\paragraph{The statement under comment.} A flat, stress-free, homogeneous disc of radius $R$ and thickness $h_s$ has in-plane isotropic elasticity with Young's modulus $E$ and Poisson's ratio $\nu$, where $E>0$ and $-1<\nu<1$. Its edge is free. A film on its upper face pulls with the force per length $f$, positive for tension. If the disc takes the deflection $w=\kappa r^2/2$, then for $|\kappa|<\kappa_c$
\begin{equation}
f=\frac{E h_s^2\kappa}{6(1-\nu)}\left[1+\frac{1-\nu}{1+\nu}\left(\frac{\kappa}{\kappa_c}\right)^2\right],\qquad
\kappa_c=\frac{4h_s}{R^2\sqrt{1+\nu}} .
\label{eq:law}
\end{equation}
The factor in front of the bracket is the linear Stoney law. The comments below derive the bracket and the limit $\kappa_c$.

\paragraph{On ``a film pulls with $f$''.} Four premises stand behind this phrase.

(a) The force $f$ is uniform, equal in all in-plane directions, and unchanged by the deformation of the disc.

(b) The film is so thin that $f$ acts at $z=h_s/2$, with $z$ measured from the midplane towards the film, and that the film's own bending stiffness is dropped.

(c) Slopes are small, $|\nabla w|\ll1$, and the disc is thin, so that von K\'arm\'an plate theory applies. With $w$ positive along $+z$, the in-plane strain at height $z$ is
\begin{equation}
\varepsilon_{ij}(z)=\varepsilon^0_{ij}-z\,\partial_i\partial_j w,\qquad
\varepsilon^0_{ij}=\tfrac12\left(\partial_i u_j+\partial_j u_i+\partial_i w\,\partial_j w\right).
\label{eq:strain}
\end{equation}

(d) The deflection is restricted to quadratic shapes. In principal axes these are
\begin{equation}
w=\tfrac12\left(\kappa_1x^2+\kappa_2y^2\right),
\label{eq:shape}
\end{equation}
and the spherical case is $\kappa_1=\kappa_2=\kappa$. Keeping two curvatures costs nothing now and delivers $\kappa_c$ later.

By (\ref{eq:strain}) a positive $\kappa$ shortens the upper face, so a tensile film gives $\kappa>0$.

\paragraph{On the in-plane force that the film puts into the disc.} The film compresses the disc as well as bending it, and it has to be shown that this compression leaves the curvature alone. Let $N^s_{ij}$ be the membrane force per length in the disc. The in-plane part of the potential energy per area is
\begin{equation}
\tfrac12N^s_{ij}\varepsilon^0_{ij}+f\,\varepsilon^0_{ii},
\label{eq:inplane}
\end{equation}
where the second term is the energy that the film gains when it is stretched against its tension. Stationarity with respect to $u_i$ gives equilibrium of the sum $N_{ij}=N^s_{ij}+f\delta_{ij}$, that is $\partial_jN_{ij}=0$ inside and $N_{ij}n_j=0$ at the edge. Hooke's law in plane stress reads $E h_s\varepsilon^0_{ij}=(1+\nu)N^s_{ij}-\nu N^s_{kk}\delta_{ij}$. Inserting $N^s_{ij}=N_{ij}-f\delta_{ij}$ turns (\ref{eq:inplane}) into
\begin{equation}
\frac{(1+\nu)N_{ij}N_{ij}-\nu N_{kk}^2}{2Eh_s}-\frac{(1-\nu)f^2}{Eh_s}.
\label{eq:cancel}
\end{equation}
The terms linear in $f$ have cancelled. The last term does not depend on curvature and drops out of every derivative below.

\paragraph{On the origin of membrane stress in a free disc.} The edge is free, yet the disc is stressed, because a flat sheet cannot take up Gaussian curvature without stretching. Eliminating $u_i$ from (\ref{eq:strain}) gives
\begin{equation}
\partial_y^2\varepsilon^0_{xx}+\partial_x^2\varepsilon^0_{yy}-2\partial_x\partial_y\varepsilon^0_{xy}
=(\partial_x\partial_yw)^2-\partial_x^2w\,\partial_y^2w=-\kappa_1\kappa_2 .
\label{eq:compat}
\end{equation}
Equilibrium is met by a stress function $\Phi$ with $N_{xx}=\partial_y^2\Phi$, $N_{yy}=\partial_x^2\Phi$ and $N_{xy}=-\partial_x\partial_y\Phi$. The constant strain due to $-f\delta_{ij}$ has no second derivatives, so (\ref{eq:compat}) becomes
\begin{equation}
\nabla^4\Phi=-Eh_s\,\kappa_1\kappa_2 .
\label{eq:airy}
\end{equation}
The condition $N_{ij}n_j=0$ says that $\nabla\Phi$ does not change along the edge. Subtracting a linear function, which carries no force, makes $\Phi=\partial_r\Phi=0$ at $r=R$. Since $\nabla^4r^4=64$, the solution is
\begin{equation}
\Phi=-\frac{Eh_s\kappa_1\kappa_2}{64}\left(R^2-r^2\right)^2 .
\label{eq:phi}
\end{equation}
It is unique: the difference $\chi$ of two solutions obeys $\int(\nabla^2\chi)^2\,dA=\int\chi\nabla^4\chi\,dA=0$, so $\chi$ is harmonic, vanishes at the edge, and is zero. From $N_r=\Phi'/r$ and $N_\theta=\Phi''$ follow
\begin{equation}
N_r=\frac{Eh_s\kappa_1\kappa_2}{16}(R^2-r^2),\qquad
N_\theta=\frac{Eh_s\kappa_1\kappa_2}{16}(R^2-3r^2).
\label{eq:N}
\end{equation}
For a spherical shape the sum $N_{ij}$ is tensile at the centre and its hoop component is compressive at the rim, for either sign of $\kappa$. The field is axisymmetric even when $\kappa_1\neq\kappa_2$, because (\ref{eq:airy}) contains the curvatures through their product alone.

\paragraph{On the missing Poisson ratio in the stretching energy.} The first term of (\ref{eq:cancel}) equals $[(N_r+N_\theta)^2-2(1+\nu)N_rN_\theta]/(2Eh_s)$. Its second part integrates to zero:
\begin{equation}
\int_0^RN_rN_\theta\,2\pi r\,dr=2\pi\int_0^R\Phi'\Phi''\,dr=\pi\left[\Phi'^2\right]_0^R=0 .
\label{eq:zero}
\end{equation}
With $N_r+N_\theta=Eh_s\kappa_1\kappa_2(R^2-2r^2)/8$ and $\int_0^R(R^2-2r^2)^2\,2\pi r\,dr=\pi R^6/3$, the stretching energy divided by the area $\pi R^2$ is
\begin{equation}
B(\kappa_1\kappa_2)^2,\qquad B=\frac{Eh_sR^4}{384}.
\label{eq:B}
\end{equation}

\paragraph{On the complete energy.} Integrating the plane-stress energy of the strain $-z\,\partial_i\partial_jw$ over $-h_s/2<z<h_s/2$ gives the bending energy per area $\tfrac12D(\kappa_1^2+\kappa_2^2+2\nu\kappa_1\kappa_2)$ with $D=Eh_s^3/[12(1-\nu^2)]$. The product of $\varepsilon^0_{ij}$ with the bending strain is odd in $z$ and integrates to zero. The film, at $z=h_s/2$, adds $-fh_s(\kappa_1+\kappa_2)/2$. Write $\kappa_1=\kappa+\delta$ and $\kappa_2=\kappa-\delta$. The potential energy per area, up to a constant, is then
\begin{equation}
\Pi=D\left[(1+\nu)\kappa^2+(1-\nu)\delta^2\right]+B\left(\kappa^2-\delta^2\right)^2-fh_s\kappa .
\label{eq:Pi}
\end{equation}

\paragraph{On the cubic term.} For the spherical shape, $\delta=0$, the condition $\partial\Pi/\partial\kappa=0$ reads $fh_s=2D(1+\nu)\kappa+4B\kappa^3$, or
\begin{equation}
f=\frac{Eh_s^2\kappa}{6(1-\nu)}+\frac{ER^4\kappa^3}{96}
=\frac{Eh_s^2\kappa}{6(1-\nu)}\left[1+(1-\nu)\left(\frac{R^2\kappa}{4h_s}\right)^2\right].
\label{eq:cubic}
\end{equation}
Since $(R^2/4h_s)^2=1/[(1+\nu)\kappa_c^2]$ by the definition of $\kappa_c$ in (\ref{eq:law}), this is the stated law. The linear term comes from bending and the cubic term from stretching.

\paragraph{On a check without the energy integral.} Change the curvature by $\delta\kappa$, so that the slope changes by $r\,\delta\kappa$. The radial component $N_r$ of the sum $N_{ij}$ then does the work
\begin{equation}
\frac{\delta\kappa}{\pi R^2}\int_0^RN_r\,(\kappa r)\,r\;2\pi r\,dr=\frac{Eh_sR^4\kappa^3}{96}\,\delta\kappa
\label{eq:virtual}
\end{equation}
per area. This equals $4B\kappa^3\,\delta\kappa$, the stretching term found from (\ref{eq:Pi}).

\paragraph{On ``takes the deflection''.} The quadratic shape is a premise, and (\ref{eq:cubic}) balances forces in the mean rather than point by point. Local transverse equilibrium would require $D\nabla^4w=N_{ij}\partial_i\partial_jw$. For the spherical shape the left side is zero, while the right side is $\kappa(N_r+N_\theta)=Eh_s\kappa^3(R^2-2r^2)/8$. A free edge would also require the moment $D(1+\nu)\kappa-fh_s/2$ to vanish, whereas (\ref{eq:cubic}) makes it $-2B\kappa^3$. Both residuals are of third order in $\kappa$. The law is therefore the stationary point of the energy within the family (\ref{eq:shape}), and $\kappa_c$ is the stability limit within the same family.

\paragraph{On ``for $|\kappa|<\kappa_c$''.} At $\delta=0$ the mixed derivative $\partial^2\Pi/\partial\kappa\,\partial\delta$ vanishes, and
\begin{equation}
\frac{\partial^2\Pi}{\partial\kappa^2}=2D(1+\nu)+12B\kappa^2,\qquad
\frac{\partial^2\Pi}{\partial\delta^2}=2D(1-\nu)-4B\kappa^2 .
\label{eq:stab}
\end{equation}
The first is positive. The second changes sign at
\begin{equation}
\kappa_c^2=\frac{D(1-\nu)}{2B}=\frac{16h_s^2}{(1+\nu)R^4},
\label{eq:kc}
\end{equation}
which is the $\kappa_c$ of (\ref{eq:law}). Below it the sphere is a minimum. Above it the sphere is a saddle: making the two curvatures unequal reduces the Gaussian curvature, and the stretching energy saved exceeds the bending energy spent. The condition $\partial\Pi/\partial\delta=0$ with $\delta\neq0$ gives $\kappa_1\kappa_2=\kappa_c^2$, and then $\partial\Pi/\partial\kappa=0$ gives $fh_s=4D\kappa$ with $\kappa$ the mean curvature. This branch meets the spherical one at $|\kappa|=\kappa_c$.

\paragraph{On the direction of the error.} The bracket in (\ref{eq:law}) exceeds 1 for every $\kappa\neq0$ and rises to $2/(1+\nu)$ at $\kappa_c$. At a measured curvature the linear law therefore gives too small a magnitude of $f$. Read the other way, for a known $f$ it predicts too large a magnitude of $\kappa$.

\paragraph{Illustration: GaN on a sapphire wafer of 150 mm diameter.} Take a circular $c$-plane wafer with $h_s$ = 0.5 mm, initially flat, under a GaN film of thickness $h_f$ = 6 $\mu$m. The film side is convex, so $\kappa<0$, with the given reading $|\kappa|$ = 0.15 m$^{-1}$.

The trigonal axis is normal to the wafer. The plane-stress stiffness is a fourth-rank tensor in two dimensions, whose components vary with in-plane angle as harmonics of order 0, 2 and 4. Threefold symmetry leaves order 0, so the wafer is isotropic in its plane. For equal in-plane strains $\varepsilon$ and $\sigma_{zz}=0$, the normal strain is $-2C_{13}\varepsilon/C_{33}$, and the coupling $C_{14}(\varepsilon_{xx}-\varepsilon_{yy})$ vanishes. Hence
\begin{equation}
\frac{E}{1-\nu}=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .
\label{eq:M}
\end{equation}
The compiled values $C_{11}$ = 497.4 GPa (Liu 2023) and $C_{12}$ = 162.8 GPa, $C_{13}$ = 116 GPa, $C_{33}$ = 500.9 GPa (Oses 2018) give 606 GPa. The in-plane Poisson ratio is assumed to be $\nu$ = 0.3, so the results below are those of the model.

The stability limit is $\kappa_c$ = 0.312 m$^{-1}$, and $|\kappa|/\kappa_c$ = 0.481, so the spherical branch applies. The edge slope $|\kappa|R$ = 0.0112 and the ratio $h_f/h_s$ = 0.0120 are both below 1/50, in line with premises (b) and (c). The linear law gives $|f|$ = 3790 N/m. The bracket in (\ref{eq:law}) is 1.125, which raises this to
\begin{equation}
|f| = 4260\ \mathrm{N/m}.
\label{eq:num}
\end{equation}
The film is compressive, and its mean stress $f/h_f$ has the magnitude 0.710 GPa, against 0.632 GPa from the linear law. The linear law thus misses 11.1 \% of the film force.

How much film force does the linear law miss as the wafer bows more strongly? The plot shows $|f|$ against the magnitude of the mean curvature for the same wafer, with the diameter 150 mm, $h_s$ = 0.5 mm, $E/(1-\nu)$ = 606 GPa and $\nu$ = 0.3 held fixed; the curve with stretching follows (\ref{eq:law}) up to $\kappa_c$ and the branch of unequal curvatures beyond it. The gap to the linear law is small at first and widens steadily, and at $\kappa_c$ the steepening curve passes with a kink into a straight line of smaller slope.

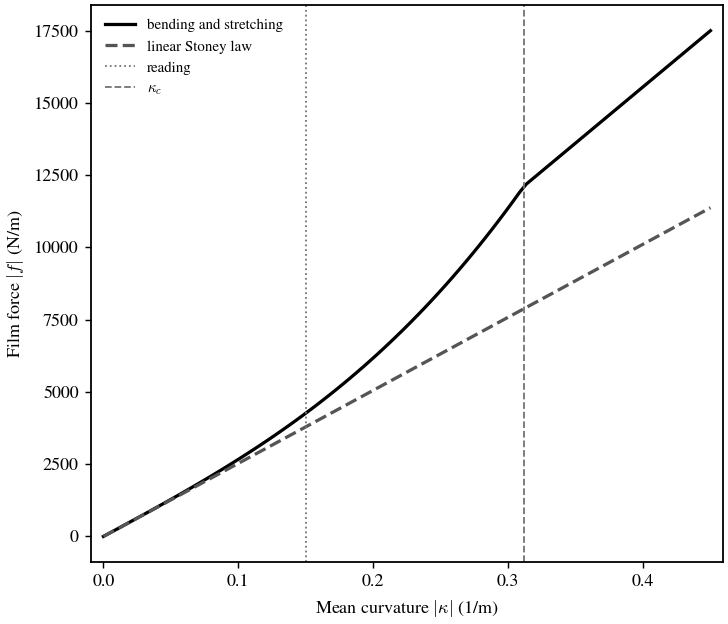

